Break-even solute content for replacing a deposited barrier

A trench of width w and height H can be filled in two ways. In line B, a deposited barrier of thickness t covers both sidewalls and the bottom, and pure copper fills the rest. In line A, a dilute copper alloy fills the whole trench, and its solute forms the barrier at the trench wall during an anneal. Solute that stays in the metal scatters electrons. The problems below find how much may stay before line A loses its advantage.

Conventions and premises

• Both lines have length L, a rectangular cross-section and the same temperature. Current flows along the length.
• The barrier of line B satisfies 0 < t, 2t < w and t < H. The top face carries no barrier in either line.
• The self-formed layer of line A lies outside the rectangle w × H, so the alloy has the full width and height.
• c is the residual solute fraction: solute atoms per lattice site of the metal after the anneal, spread uniformly. One atomic percent is c = 1/100.
• Size effects are left out: pure copper has the same resistivity ρ₀ in both lines, whatever the width of the conductor.
• The barrier carries no current, except in Problem 5.

Problem 1. The copper that the barrier leaves

Find the copper cross-section of line B, the area lost to the barrier, and the resistance of the line.

Solution. Two sidewall layers reduce the width to w − 2t. One bottom layer reduces the height to H − t. The copper area is therefore

A_c = (w − 2t)(H − t).

Expanding the product gives the area taken by the barrier:

wH − A_c = t(w + 2H) − 2t².

The first term is the thickness times the length of the covered wall. The second corrects for the two bottom corners, each a square of area t² that the first term counts twice.

With a uniform current density in the copper, the resistance is

R_B = ρ₀L / [(w − 2t)(H − t)].

Problem 2. The resistivity of the alloy

Electrons of density n, mass m and charge −e lose their drift momentum at a rate 1/τ. Pure copper contributes 1/τ₀ to this rate. Each solute atom scatters independently, so the solute adds γc with a constant γ > 0. The solute leaves n and m unchanged. Find the resistivity as a function of c.

Solution. In a field E the drift velocity v obeys

m dv/dt = −eE − mv/τ.

Momentum gained a time s ago survives with the factor exp(−s/τ). The steady velocity is the sum of these contributions:

v = −(eE/m) ∫₀^∞ exp(−s/τ) ds = −eEτ/m.

The current density is j = −nev = (ne²τ/m)E, so the resistivity is ρ = m/(ne²τ). Inserting the total rate 1/τ = 1/τ₀ + γc gives

ρ = ρ₀ + αc, with ρ₀ = m/(ne²τ₀) and α = mγ/(ne²).

The coefficient α is the rise in resistivity per unit atomic fraction. The rise per atomic percent is α/100. The linear law rests on independent scatterers, so all later results hold for solute fractions in that dilute range.

Problem 3. The break-even residual fraction

For which residual fractions does line A have the lower resistance?

Solution. The alloy fills the area wH, so

R_A = (ρ₀ + αc)L / (wH).

The requirement R_A < R_B reads

(ρ₀ + αc)/(wH) < ρ₀/[(w − 2t)(H − t)].

Multiply by the positive quantity wH/ρ₀:

1 + αc/ρ₀ < wH/[(w − 2t)(H − t)].

Subtract 1 and multiply by ρ₀/α, which is also positive:

c < c*, with c* = (ρ₀/α){wH/[(w − 2t)(H − t)] − 1}.

Each step can be reversed, so the condition is both necessary and sufficient. The length L has cancelled.

The definition of c* also gives wH/A_c = (ρ₀ + αc*)/ρ₀. The resistance ratio then takes a compact form:

R_A/R_B = (ρ₀ + αc)/(ρ₀ + αc*).

The ratio equals 1 at c = c* and rises linearly with c. Its smallest value, at c = 0, is A_c/(wH). The relative gain in resistance therefore cannot exceed the fraction of the trench that the barrier occupies.

Problem 4. A safe estimate for a thin barrier

Expand c* to first order in t. Show that the estimate lies below c*, so that a residual fraction below it is sure to pass.

Solution. Write a = 2t/w and b = t/H. Both lie between 0 and 1, and

c* = (ρ₀/α){1/[(1 − a)(1 − b)] − 1}.

To first order the brace equals a + b, which gives the estimate

c₁ = (ρ₀/α)(2t/w + t/H).

The difference between the brace and a + b can be written over a common denominator:

1/[(1 − a)(1 − b)] − 1 − a − b = [a²(1 − b) + b²(1 − a) + ab] / [(1 − a)(1 − b)].

Every term on the right is positive. Hence c₁ < c*, and c < c₁ guarantees R_A < R_B.

The estimate shows the scaling. If w and H shrink by the same factor at fixed t, c₁ grows by the inverse of that factor. For H > w/2 the two sidewalls contribute more to c₁ than the bottom, because then 2t/w > t/H.

Problem 5. A barrier that conducts

Let the barrier have a finite resistivity ρ_b > ρ₀. How does the break-even fraction change?

Solution. The field along the line is the same in copper and barrier, so their conductances add:

1/R_B = [A_c/ρ₀ + (wH − A_c)/ρ_b]/L.

Equating this to 1/R_A = wH/[(ρ₀ + αc)L] and solving for c gives

c_b = (ρ₀/α){wH/[A_c + (wH − A_c)ρ₀/ρ_b] − 1}.

The denominator now exceeds A_c, so c_b < c*: a conducting barrier makes line B a stronger competitor. Since ρ₀/ρ_b < 1, the denominator stays below wH and c_b remains positive. As ρ_b grows without bound, c_b tends to c*.

Problem 6. The barrier thickness that matches a given alloy

Return to a barrier without conduction. An alloy process leaves a known residual fraction c. How thick must the deposited barrier be for the two lines to have equal resistance?

Solution. Let u = αc/ρ₀ be the relative rise in resistivity. Equal resistance means

(w − 2t)(H − t) = wH/(1 + u).

Expanding the left side gives a quadratic equation for t:

2t² − (w + 2H)t + wHu/(1 + u) = 0.

On the allowed interval, from t = 0 to the smaller of w/2 and H, the copper area falls steadily from wH to zero. It therefore passes the required value once. The other root makes both factors negative and has no meaning for a line. The smaller root is the answer:

t* = {w + 2H − √[(w + 2H)² − 8wHu/(1 + u)]}/4.

The square root is real, because u/(1 + u) < 1 and (w + 2H)² − 8wH = (w − 2H)² ≥ 0.

If the deposited barrier is thicker than t*, the alloy line has the lower resistance. If it is thinner, the barrier line does.

Problem 7. From the residual fraction to the deposited composition

The alloy is deposited with a solute fraction c_i. The anneal sends Γ solute atoms per unit area to the three trench walls, which is the amount a complete barrier needs. Pure copper refills the vacated sites, the metal has n_s lattice sites per unit volume, and all remaining solute stays in the line. Which deposited fractions give both a complete barrier and a lower resistance than line B?

Solution. Count solute atoms per unit length. The deposited metal holds c_i n_s wH of them, and the walls receive Γ(w + 2H). The residual fraction is

c = c_i − q, with q = Γ(w + 2H)/(n_s wH) = (Γ/n_s)(2/w + 1/H).

A complete barrier needs c_i ≥ q, since the residue cannot be negative. Lower resistance needs c < c*. Together these conditions give the composition window

q ≤ c_i < q + c*.

The width of the window is c*. It does not depend on Γ or n_s, which set its position.

The wall demand q has the same geometric factor as the thin-barrier estimate c₁. Their ratio,

q/c₁ = Γα/(n_s ρ₀ t),

is free of w and H. At fixed t, a change of line size moves both quantities in proportion.

Problem 8. A Cu–Mn line in place of a TaN barrier

A model Cu–Mn line is 40 nm wide and 80 nm high. It is to replace a copper line of the same outer size with a TaN barrier of 3 nm. The segment length is 1000 nm. The following parameters are assumed, so the results belong to this model:

• resistivity of pure copper in the line, ρ₀ = 2 × 10⁻⁸ Ω m
• solute coefficient per unit atomic fraction, α = 3 × 10⁻⁶ Ω m
• barrier resistivity, used in part (c) alone, ρ_b = 2 × 10⁻⁶ Ω m
• wall demand, Γ = 10 Mn atoms per nm²
• site density of the metal, n_s = 85 per nm³

(a) Find the break-even residual fraction.
(b) Compare the two resistances for several residual fractions.
(c) Find the shift caused by conduction in the barrier.
(d) Find the barrier thickness that matches a residue of 0.10 at.%.
(e) Find the window for the deposited composition, and test a deposit with 0.8 at.% Mn.

Solution.

(a) The trench area is 3200 nm², and the barrier leaves 2618 nm² of copper. The area ratio is

wH/A_c = 1.222.

The second factor of the result is ρ₀/α = 0.667 at.%. Therefore

c* = 0.667 at.% × (1.222 − 1) = 0.148 at.%.

The alloy line has the lower resistance if less than this amount of Mn stays in the metal. The thin-barrier estimate of Problem 4 gives c₁ = 0.125 at.%, which lies on the safe side.

The break-even residual fraction c* and its estimate c₁ are plotted against the barrier thickness t, for a trench 40 nm wide and 80 nm high with ρ₀/α fixed at 0.667 at.%. Below the curve of c* the alloy line has the lower resistance. The estimate follows c* for thin barriers and falls further below it as t grows.

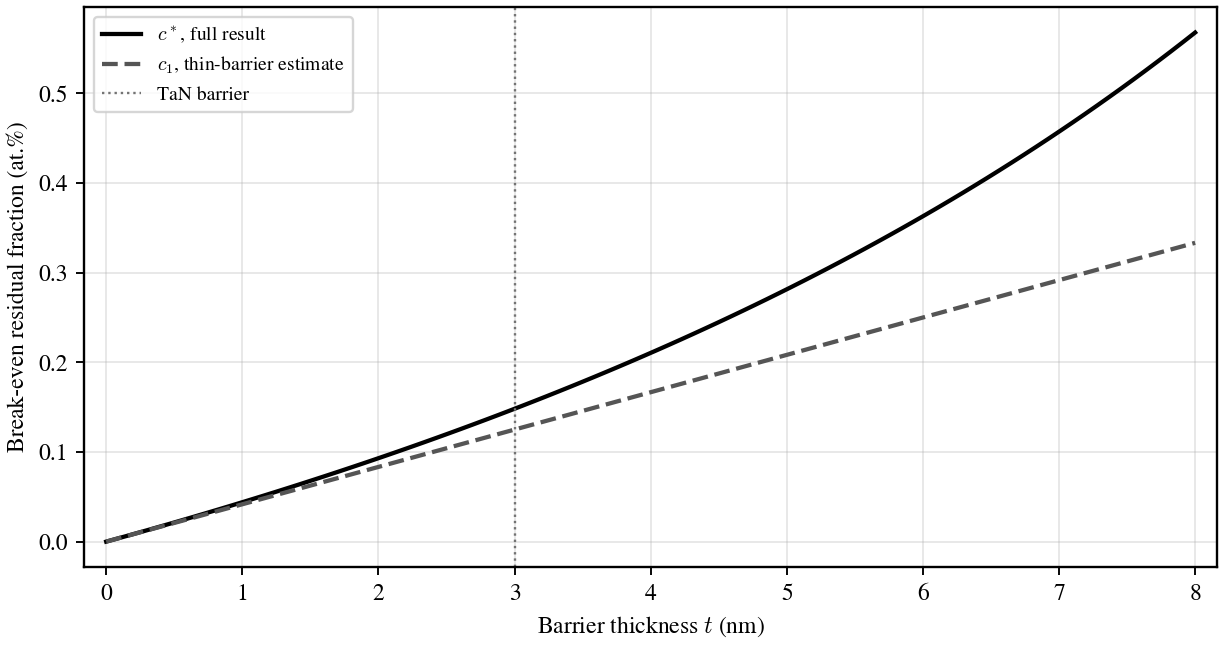

(b) The barrier line has R_B = 7.64 Ω. The alloy line gives:

Residual Mn (at.%) | R_A (Ω) | R_A/R_B
0.05 | 6.72 | 0.879
0.10 | 7.19 | 0.941
0.15 | 7.66 | 1.002
0.20 | 8.12 | 1.064

The ratio passes 1 between the second and third rows, in agreement with c*. With no residue at all, the resistance would fall by 18.2 % relative to line B. This is the largest gain that the geometry permits.

(c) With current in the barrier, the limit becomes c_b = 0.146 at.%. This is lower than c* by 1.2 % of c*.

(d) A residue of 0.10 at.% raises the resistivity by the fraction u = 0.150. The matching thickness is

t* = 2.13 nm.

The TaN barrier of 3 nm is thicker than this, so the alloy line wins at this residue. Against a non-conducting barrier thinner than t*, the same alloy line would lose.

(e) The walls take up q = 0.735 at.% of the deposited content. The window is

0.735 at.% ≤ c_i < 0.883 at.%.

A deposit with 0.8 at.% Mn lies inside it. Before the anneal all of its Mn is in the metal, and R_A/R_B = 1.80. After the anneal the residue is 0.0647 at.%, and R_A/R_B = 0.898. In this model the alloy line starts with the higher resistance and ends with the lower one. The transfer of Mn to the walls thus does two jobs: it builds the barrier, and it brings the residual fraction below c*.